## Rashba splitting from spin-dependent Hedin equations

**Problem.** I model a surface state on a Au(111) contact as an isolated two-dimensional sheet in vacuum, with a neutralising background and no bulk carriers:

$$h=\frac{\hbar^2k^2}{2m}+\alpha_R(\sigma^xk_y-\sigma^yk_x).$$

Assumed parameters: $m=$ 0.25 $m_e$, $\alpha_R=$ 0.03 eV nm, mean Fermi radius $k_F=$ 1.7 nm$^{-1}$. Temperature is zero. Find the branch splitting at $k_F$ in $GW$ with static $W$, to first order in $\alpha_R$.

**Solution.**

*1. Hedin equations.* I set $\hbar=1$ in this step, take $\sigma^0=1$ and $I,J=0,x,y,z$, and sum or integrate over repeated labels. The interaction is $\sigma^Iv_{IJ}\sigma^J$. A probe $\sigma^I\varphi_I$ gives the total field $V_I=\varphi_I+v_{IJ}n^J$, with $n^I(1)=-i\,\mathrm{tr}\,\sigma^IG(1,1^+)$. The equation of motion yields

$$\Sigma G=i\sigma^Iv_{IJ}\,\frac{\delta G}{\delta\varphi_J}.$$

I define $\Gamma^J=-\delta G^{-1}/\delta V_J$ and $W_{JI}=(\delta V_J/\delta\varphi_K)v_{KI}$. Since $\delta G=-G\,\delta G^{-1}G$,

$$\Sigma=i\sigma^IG\Gamma^JW_{JI},\qquad P_{IJ}=-i\,\mathrm{tr}[\sigma^IG\Gamma^JG],$$
$$W=v+vPW,\qquad \Gamma^J=\sigma^J+\frac{\delta\Sigma}{\delta G}G\Gamma^JG.$$

$W$ and $P$ are $4\times4$ in $I,J$; $\Sigma$ is a $2\times2$ spin matrix.

For Coulomb $v$ only $v_{00}$ is nonzero, so $W=v+vPW=v+WPv$ leaves only $W_{00}=v/(1-vP_{00})$. Spin-orbit coupling enters through the spinor $G$. Spin ladders, which can give magnon poles, sit in $\Gamma^J$; $GW$ sets $\Gamma^J=\sigma^J$ and drops them.

*2. Screening.* With $\hbar$ restored, $\alpha_R=0$ and $q\le2k_F$, the principal-value angular integral vanishes for $k>q/2$, leaving

$$P_{00}=-\frac{4m}{\pi\hbar^2q}\int_0^{q/2}\frac{k\,dk}{\sqrt{q^2-4k^2}}=-\frac{m}{\pi\hbar^2}\equiv-D.$$

With $v=e^2/(2\varepsilon_0q)$,

$$W_{00}=\frac1D\,\frac{\kappa}{q+\kappa},\qquad\kappa=\frac{e^2D}{2\varepsilon_0}.$$

Here $D=$ 1.04 eV$^{-1}$ nm$^{-2}$ and $\kappa=$ 9.45 nm$^{-1}$.

*3. Self-energy.* The frequency integral gives $\Sigma(\mathbf k)=-\int\frac{d^2k'}{(2\pi)^2}W_{00}(|\mathbf k-\mathbf k'|)\rho(\mathbf k')$, where $\rho=\sum_{s=\pm}f_s(1+s\,\hat n\cdot\boldsymbol\sigma)/2$ and $\hat n=(k_y,-k_x)/k$. The Fermi radii are $k_F\mp m\alpha_R/\hbar^2$ for $s=\pm$, so the spin part comes from a ring of width $2m\alpha_R/\hbar^2$ where only $s=-$ is filled. The ring is already first order, so $W_{00}$ at $\alpha_R=0$ suffices. On it $q=2k_F|\sin(\theta/2)|$, and projection on $\hat n(\mathbf k)$ gives $\cos\theta$:

$$\Delta=2\alpha_Rk_F(1+\lambda),\qquad\lambda=\frac1{4\pi}\int_{-\pi}^{\pi}\frac{\cos\theta\,d\theta}{1+b|\sin(\theta/2)|},\qquad b=\frac{2k_F}{\kappa}.$$

For $b<1$,

$$\lambda=\frac1\pi\left[\left(1-\frac2{b^2}\right)\frac{\arccos b}{\sqrt{1-b^2}}-\frac2b+\frac\pi{b^2}\right].$$

*4. Numbers.* $b=$ 0.360 and $\lambda=$ 0.0264. The one-body splitting is

$$2\alpha_Rk_F=2\,(\text{0.03}\ \text{eV nm})(\text{1.7}\ \text{nm}^{-1})=\text{102}\ \text{meV}.$$

Exchange adds 2.69 meV, so **$\Delta=$ 104.7 meV** for this model.

The exchange enhancement rises from zero, passes through a broad maximum and then falls slowly as $b$ grows; this model lies on the rising side. The curve is $\lambda$ from the angular integral of step 3, which depends on $m$ and $k_F$ only through $b=2k_F/\kappa$, and the vertical line marks $b=$ 0.360.

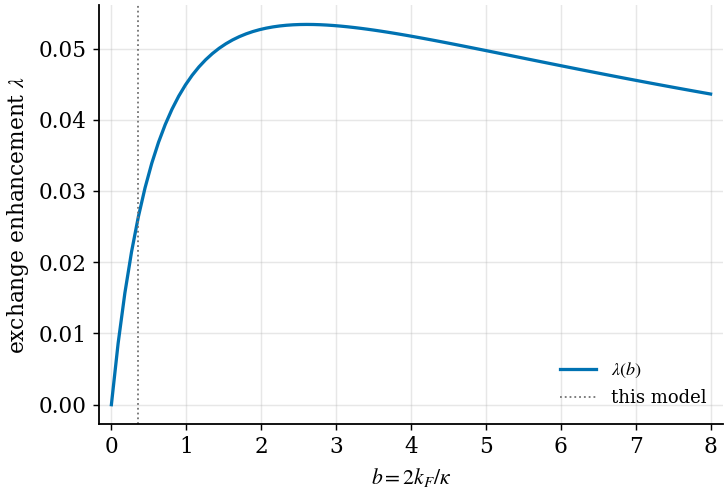

